\section*{How does nonuniform electret charge change the pull-in window?}

\textbf{Question.} I am modelling an energy harvester in which a spring-mounted metal plate faces a corona-charged parylene film on a back electrode. If the charge is uniform, I can treat it as an offset voltage and cancel it with a bias. In my model, however, the charge varies from place to place. Which biases then leave the plate with a stable position, and can the variation be so strong that no bias prevents collapse? I would like to see two independent derivations, with the assumptions of each.

\bigskip

\textbf{Answer.} Convert the charge density into an equivalent voltage with area mean $V_m$ and variance $s^2$. In the limit of patches wide compared with both the gap and the film thickness, a plate moving as a piston has a stable position if and only if the bias $V$ satisfies
\begin{equation}
|V+V_m|<\sqrt{V_{PI}^2-s^2},
\label{eq:window}
\end{equation}
where $V_{PI}$ is the pull-in voltage of the same device without charge. The mean shifts the window and the variance narrows it. For $s\ge V_{PI}$ no bias prevents collapse. The first derivation below balances local forces. The second finds the energy of the three-dimensional field and asks whether it has a minimum.

\subsection*{Model and conventions}

SI units are used. The back electrode lies at $z=-d$ and is held at potential $V$. The film fills $-d<z<0$, has relative permittivity $\varepsilon_r$, and carries a fixed charge $\sigma(\mathbf r)$ per unit area on its face $z=0$, where $\mathbf r$ is the lateral position. The gap above it has permittivity $\varepsilon_0$.

The moving plate is grounded, has area $A$, and lies at $z=u=g-x$. Here $g$ is the gap with the spring relaxed, $x$ is the displacement toward the film, and the spring pulls back with force $kx$. An equilibrium is called stable if a small displacement to either side is opposed.

Define the electrical thickness of the film, the effective gap and the equivalent voltage by
\begin{equation}
\delta=\frac{d}{\varepsilon_r},\qquad h=g+\delta,\qquad
V_e(\mathbf r)=\frac{\sigma(\mathbf r)\,\delta}{\varepsilon_0}.
\end{equation}
Thus $u+\delta=h-x$. With angle brackets for the average over the plate area,
\begin{equation}
V_m=\langle V_e\rangle,\qquad s^2=\langle (V_e-V_m)^2\rangle .
\end{equation}
Both routes use the abbreviations
\begin{equation}
\xi=\frac{x}{h},\qquad
V_{PI}^2=\frac{8kh^3}{27\varepsilon_0A},\qquad
\lambda=\frac{4}{27}\,\frac{(V+V_m)^2+s^2}{V_{PI}^2}.
\label{eq:defs}
\end{equation}
We assume $\delta<2g$, so that the position $x=h/3$ lies before contact with the film at $x=g$.

\subsection*{Route 1: local fields and force balance}

Treat each small area as a parallel-plate capacitor whose field points along $z$. Let $E_g$ be the field in the gap and $E_f$ the field in the film. The potential drop between the electrodes and Gauss's law at the charged face give
\begin{equation}
E_g u+E_f d=V,\qquad
\varepsilon_0E_g-\varepsilon_0\varepsilon_rE_f=\sigma .
\end{equation}
The second relation says $E_fd=E_g\delta-V_e$. Putting this into the first gives
\begin{equation}
E_g(\mathbf r)=\frac{V+V_e(\mathbf r)}{h-x}.
\end{equation}

The Maxwell stress pulls the surface of a conductor toward the field region with pressure $\varepsilon_0E_g^2/2$, whichever sign the field has. To add up this pressure, write $V+V_e=(V+V_m)+(V_e-V_m)$. The cross term in the square averages to zero, so the total attraction is
\begin{equation}
F=\frac{\varepsilon_0A}{2}\langle E_g^2\rangle
=\frac{\varepsilon_0A}{2}\,\frac{(V+V_m)^2+s^2}{(h-x)^2}.
\label{eq:force}
\end{equation}
The bias is the same over the whole plate, so it can cancel the mean of the field but leaves its variation. The attraction at a given $x$ is least at $V=-V_m$, where the term in $s^2$ remains.

By \eqref{eq:defs}, $F=kh\lambda/(1-\xi)^2$, and the balance $kx=F$ becomes
\begin{equation}
\xi(1-\xi)^2=\lambda .
\label{eq:cubic}
\end{equation}
The left side has derivative $(1-\xi)(1-3\xi)$. It rises from zero at $\xi=0$ to $4/27$ at $\xi=1/3$ and then falls for the rest of the travel.

At an equilibrium $dF/dx=2F/(h-x)=2kx/(h-x)$, so the net stiffness at fixed bias is
\begin{equation}
k_{\mathrm{eff}}=k-\frac{dF}{dx}=k\,\frac{1-3\xi}{1-\xi}.
\end{equation}
There are three cases.
\begin{itemize}
\item For $\lambda<4/27$, equation \eqref{eq:cubic} has one root with $0\le\xi<1/3$. There $k_{\mathrm{eff}}>0$, so it is stable. Any root with $1/3<\xi<g/h$ has $k_{\mathrm{eff}}<0$ and is unstable.
\item For $\lambda=4/27$, the equilibrium is at $\xi=1/3$. The attraction exceeds the spring force on both sides of it, so a displacement toward the film grows.
\item For $\lambda>4/27$, the attraction exceeds the spring force over the whole travel, and the plate is pulled onto the film.
\end{itemize}
A stable position therefore exists if and only if $\lambda<4/27$, that is,
\begin{equation}
(V+V_m)^2+s^2<V_{PI}^2 .
\label{eq:circle}
\end{equation}
For $s<V_{PI}$ this is \eqref{eq:window}. For $s\ge V_{PI}$ no real $V$ satisfies it. Setting $V_m=s=0$ confirms that $V_{PI}$ is the pull-in voltage of the uncharged device.

\subsection*{Route 2: Fourier modes and the energy minimum}

At fixed bias the energy of field and source together is $G_{\mathrm{el}}=W-VQ$, up to a constant, where $W$ is the field energy and $Q$ is the charge on the back electrode. Green's identity gives $2W=VQ+\int\sigma\phi\,dA$ for the potential $\phi$, and hence
\begin{equation}
G_{\mathrm{el}}=\int\sigma\phi\,dA-\frac12\int\varepsilon\,|\nabla\phi|^2\,d\tau ,
\label{eq:functional}
\end{equation}
where $\varepsilon$ is the local permittivity and $d\tau$ the volume element. As a functional of $\phi$ with prescribed electrode values, this expression is concave. Its stationarity conditions are Laplace's equation in each layer and the jump condition at the charged face. We can therefore find $G_{\mathrm{el}}$ by maximising it (Dirichlet's principle).

Take the plate to be a rectangular cell with periodic lateral boundary conditions, and expand
\begin{equation}
V_e=V_m+\sum_{\mathbf q\ne0}v_{\mathbf q}e^{i\mathbf q\cdot\mathbf r},\qquad
\phi(\mathbf r,0)=p_0+\sum_{\mathbf q\ne0}p_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}.
\end{equation}
All sums below run over $\mathbf q\ne0$, and $q=|\mathbf q|$. Parseval's theorem gives $\sum|v_{\mathbf q}|^2=s^2$.

The uniform part of $\phi$ is linear in each layer, going from $V$ through $p_0$ to zero. Every other mode vanishes on both electrodes, so Laplace's equation fixes its profile, normalised to one at $z=0$, as
\begin{equation}
f(z)=\frac{\sinh q(u-z)}{\sinh qu}\quad\text{(gap)},\qquad
f(z)=\frac{\sinh q(z+d)}{\sinh qd}\quad\text{(film)}.
\end{equation}
The integral of $f'^2+q^2f^2$ is $q\coth qu$ across the gap and $q\coth qd$ across the film. Introduce the lengths
\begin{equation}
a_q=\frac{\tanh qu}{q},\qquad b_q=\frac{\tanh qd}{\varepsilon_rq}.
\end{equation}
Different modes are orthogonal, so \eqref{eq:functional} separates:
\begin{equation}
\begin{split}
\frac{G_{\mathrm{el}}}{\varepsilon_0A}={}&\frac{V_mp_0}{\delta}-\frac{p_0^2}{2u}-\frac{(p_0-V)^2}{2\delta}\\
&+\sum\left[\frac{\operatorname{Re}(v_{\mathbf q}^*p_{\mathbf q})}{\delta}
-\frac12\left(\frac1{a_q}+\frac1{b_q}\right)|p_{\mathbf q}|^2\right].
\end{split}
\end{equation}
Each part is a quadratic in its amplitude, with its maximum at
\begin{equation}
p_0=\frac{(V+V_m)\,u}{u+\delta},\qquad
p_{\mathbf q}=\frac{v_{\mathbf q}}{\delta}\,\frac{a_qb_q}{a_q+b_q}.
\end{equation}
Substituting these values gives
\begin{equation}
\frac{G_{\mathrm{el}}}{\varepsilon_0A}
=\frac{2VV_m+V_m^2}{2\delta}-\frac{(V+V_m)^2}{2(u+\delta)}
+\sum\frac{|v_{\mathbf q}|^2}{2\delta^2}\left(b_q-\frac{b_q^2}{a_q+b_q}\right).
\end{equation}
Drop the terms that do not depend on $x$ and add the spring energy. The total potential energy is
\begin{equation}
G(x)=\frac{kx^2}{2}-\frac{\varepsilon_0A}{2}\left[\frac{(V+V_m)^2}{h-x}
+\sum\frac{(b_q/\delta)^2\,|v_{\mathbf q}|^2}{a_q+b_q}\right].
\label{eq:energy}
\end{equation}

Now take the wide-patch limit, $qg\to0$ and $qd\to0$ for the modes that carry the variance. Then $a_q\to u$ and $b_q\to\delta$, and by Parseval's theorem the sum tends to $s^2/(h-x)$. The scaled energy $\mathcal G=G/(kh^2)$ becomes
\begin{equation}
\mathcal G(\xi)=\frac{\xi^2}{2}-\frac{\lambda}{1-\xi}.
\end{equation}
A stable position is a strict local minimum of this function. Put $y=1-\xi>0$. The inequality of arithmetic and geometric means bounds the slope:
\begin{equation}
\frac{d\mathcal G}{d\xi}=1-\left(\frac y2+\frac y2+\frac{\lambda}{y^2}\right)
\le1-\left(\frac{27\lambda}{4}\right)^{1/3},
\end{equation}
with equality at the single point $y^3=2\lambda$. If $\lambda\ge4/27$, the energy therefore decreases strictly all the way to contact and has no minimum in the gap.

If $\lambda<4/27$, the slope is $-\lambda\le0$ at $\xi=0$ and $1/3-9\lambda/4>0$ at $\xi=1/3$. The slope is a concave function of $\xi$, so it passes upward through zero once in this interval, and that point is a strict minimum. The condition for stability is again $\lambda<4/27$, which is \eqref{eq:circle} and hence \eqref{eq:window}.

\subsection*{What each route assumes}

\textbf{Both routes} take a rigid, flat plate on a linear spring, guided so that it cannot tilt and carrying no other load. The film is a homogeneous linear dielectric, its charge stays fixed on its face, and the gap contains no charge. An ideal source holds the bias constant, edge fields are omitted, and $\delta<2g$. The question decided is static: whether a stable equilibrium exists before contact.

\textbf{Route 1} assumes from the outset that the field is normal to the electrodes and is set by the local charge density. It uses the Maxwell stress and the sign of the net stiffness. It needs no periodicity, and the pattern enters through its mean and variance alone. Its equations contain no patch size.

\textbf{Route 2} assumes a periodic pattern of finite variance and identifies stability with an energy minimum. It keeps the lateral fields up to \eqref{eq:energy} and takes the wide-patch limit afterwards. It can therefore say how wide the patches must be. Differentiating \eqref{eq:energy}, with $da_q/dx=-1/\cosh^2qu$, gives
\begin{equation}
\frac{dG}{dx}=\frac{\varepsilon_0A}{2(h-x)^2}\left[B(x)-(V+V_m)^2\right],
\end{equation}
where
\begin{equation}
B(x)=\frac{27}{4}V_{PI}^2\,\xi(1-\xi)^2-\sum\left(\frac{u+\delta}{D_q}\right)^2|v_{\mathbf q}|^2,
\label{eq:B}
\end{equation}
\begin{equation}
D_q=\delta\cosh qu+u\,\frac{\sinh qu}{qu}\,qd\coth qd .
\end{equation}
Since $B(0)\le0$, the energy has a minimum before contact if and only if its slope becomes positive somewhere, that is, $(V+V_m)^2<B_{\max}$, where $B_{\max}$ is the maximum of $B$ on $0\le x\le g$. Whenever a window exists, it is thus centred on $-V_m$ at any patch size and has half-width $\sqrt{B_{\max}}$.

For $t>0$ we have $1\le(\sinh t)/t\le\cosh t$ and $t\coth t\ge1$. With $0\le u\le g$ these inequalities give
\begin{equation}
\theta_q\le\left(\frac{u+\delta}{D_q}\right)^2\le1,\qquad
\theta_q=\left(\frac{\tanh qd}{qd\,\cosh qg}\right)^2 .
\end{equation}
The first term of \eqref{eq:B} has maximum $V_{PI}^2$, so
\begin{equation}
V_{PI}^2-s^2\le B_{\max}\le V_{PI}^2-\sum\theta_q|v_{\mathbf q}|^2 .
\label{eq:bounds}
\end{equation}
Within this model, condition \eqref{eq:window} is therefore sufficient for a stable position at any patch size, and collapse at every bias is certain once $\sum\theta_q|v_{\mathbf q}|^2\ge V_{PI}^2$. The two bounds merge as the patches widen, because
\begin{equation}
1-\theta_q=q^2g^2+\tfrac23\,q^2d^2+O(q^4).
\end{equation}
This gives ``wide'' its meaning: the wavelength divided by $2\pi$ must be large compared with both $g$ and $d$.

\subsection*{A model harvester}

All parameters here are assumed values of a model system. Take a square plate of side 5 mm, $g=30$~$\mu$m, $d=10$~$\mu$m, $\varepsilon_r=3$ and $k=200$~N/m. Then $h=33.3$~$\mu$m and $V_{PI}=99.6$~V. Assume $V_m=-90$~V, which corresponds to a mean charge density of $-0.239$~mC/m$^2$.

With uniform charge the window runs from $-9.6$~V to $189.6$~V. It contains $V=0$, so the short-circuited device has a stable position.

With wide patches and an assumed $s=60$~V, the half-width shrinks to 79.5~V and the window runs from $10.5$~V to $169.5$~V. The short-circuited device now collapses, although its mean charge is unchanged. By \eqref{eq:circle}, stability at $V=0$ requires
\begin{equation}
k>\frac{27\varepsilon_0A\,(V_m^2+s^2)}{8h^3},
\end{equation}
a threshold of 236~N/m. For $k\le27\varepsilon_0As^2/(8h^3)$, here 72.6~N/m, no bias prevents collapse.

To include the patch size, take $V_e=V_m+\sqrt2\,s\cos(2\pi r_1/L)$, with $r_1$ measured along one edge. This pattern has the same mean and variance for each assumed wavelength $L$ below. Maximising \eqref{eq:B} gives the half-width, and \eqref{eq:bounds} gives its bounds.

\begin{center}
\begin{tabular}{cccc}
$L$ ($\mu$m) & lower bound (V) & $\sqrt{B_{\max}}$ (V) & upper bound (V)\\
\hline
1000 & 79.5 & 79.7 & 80.3\\
250 & 79.5 & 82.2 & 88.7\\
100 & 79.5 & 91.0 & 98.3
\end{tabular}
\end{center}

For the two longer wavelengths the half-width is less than $|V_m|$, and the short-circuited plate collapses, as \eqref{eq:window} predicts. For the shortest wavelength it exceeds $|V_m|$, and the plate has a stable position at zero bias.

The stability condition $(V+V_m)^2<B_{\max}$ confines the bias between two edges, plotted against $s$ for the model harvester with $V_m=-90$~V, both for wide patches and for $L=100$~$\mu$m. For wide patches the edges form the semicircle of \eqref{eq:circle}: the window loses $V=0$ at $s=42.6$~V and closes at $s=V_{PI}=99.6$~V. For the short wavelength it has the same centre but narrows more slowly, and it is still open at $s=V_{PI}$.

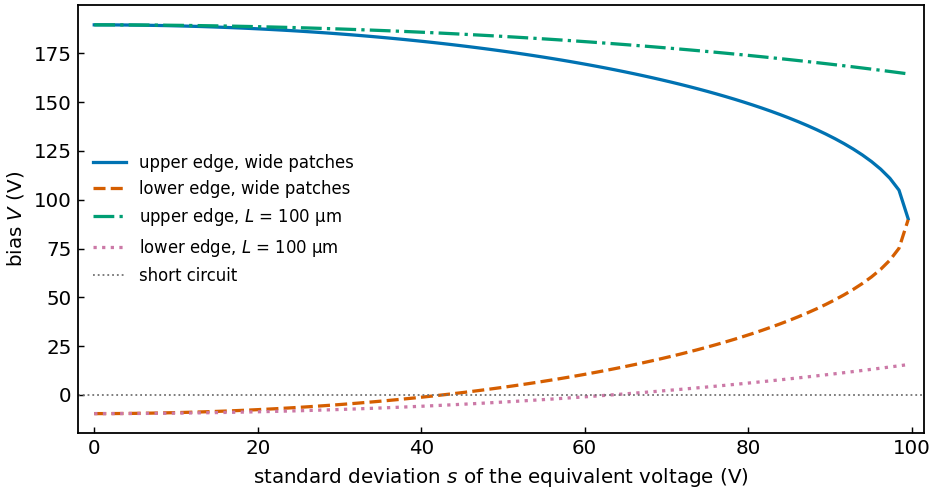

